# Kinetic energy from a tangent

In a uniform electron gas, $r_s$ is the radius of a sphere holding one electron on average. Multiply the electron–electron repulsion by $\lambda$ while keeping the density fixed. The correlation energy per electron is then $\varepsilon_c^\lambda$, and

$$u_c^\lambda=\frac{d\varepsilon_c^\lambda}{d\lambda}$$

is the correlation part of the repulsion energy, with the factor $\lambda$ taken out. Symbols without $\lambda$ refer to full coupling, where $\varepsilon_c=t_c+u_c$ and $t_c$ is the kinetic part.

Kinetic energy scales as 1/length² and repulsion as 1/length, so changing the coupling is equivalent to changing the density:

$$\varepsilon_c^\lambda(r_s)=\lambda^2\,\varepsilon_c(\lambda r_s).$$

The curves use the Perdew–Wang 1992 parametrization at $\lambda=1$, extended to other couplings by this rule.

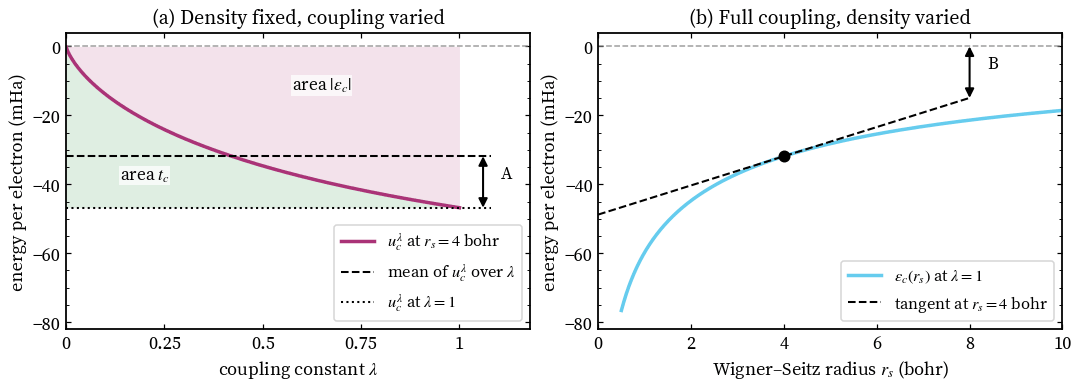

## Exercise

1. Measure the arrows A and B. Which physical energy is A?
2. Panel (b) contains only full-coupling energies. Find what B measures, and explain why the tangent is followed to exactly $r_s=8$ bohr.
3. Find $t_c$ at $r_s=2$ bohr from one reading in each panel, without measuring a slope.

## Solution

**1.** Both arrows are about 15 mHa long. In panel (a), the dashed line is the mean of $u_c^\lambda$ from $\lambda=0$ to 1. Since $\varepsilon_c^\lambda$ vanishes at $\lambda=0$, this mean is

$$\int_0^1u_c^\lambda\,d\lambda=\varepsilon_c.$$

The dotted line is $u_c$ at full coupling. Thus $A=\varepsilon_c-u_c=t_c$: the kinetic energy the electrons pay for avoiding one another.

**2.** Differentiate the scaling rule with respect to $\lambda$, writing $R=\lambda r_s$:

$$u_c^\lambda(r_s)=\lambda\,[2\varepsilon_c(R)+R\,\varepsilon_c'(R)]=\lambda\,u_c(R).$$

At $\lambda=1$ this gives

$$t_c=\varepsilon_c-u_c=-[\varepsilon_c+r_s\,\varepsilon_c'].$$

The bracket is the height of the tangent after a further horizontal step of $r_s$. Starting at 4 bohr, that step ends at 8. B is the depth of this endpoint below zero, so $B=t_c=A$.

The equality holds at every density, provided the tangent is followed from $r_s$ to $2r_s$. The slope of the total correlation energy with density therefore reveals its kinetic part, with no need to vary the coupling.

**3.** Set $\lambda=1/2$ and $r_s=4$ bohr in the result above:

$$u_c^{1/2}(4)=\tfrac12\,u_c(2).$$

The midpoint of the magenta curve's $\lambda$ range thus holds information about a gas eight times denser. Its height there is about $-35$ mHa, so $u_c(2)\approx-70$ mHa. The blue curve at $r_s=2$ bohr gives $\varepsilon_c(2)\approx-45$ mHa. Hence

$$t_c(2)\approx-45-(-70)=25\ \text{mHa}.$$

Doubling the magenta reading also doubles its error, so the result is good to a few mHa. That is enough to show that the kinetic cost per electron is larger in the denser gas.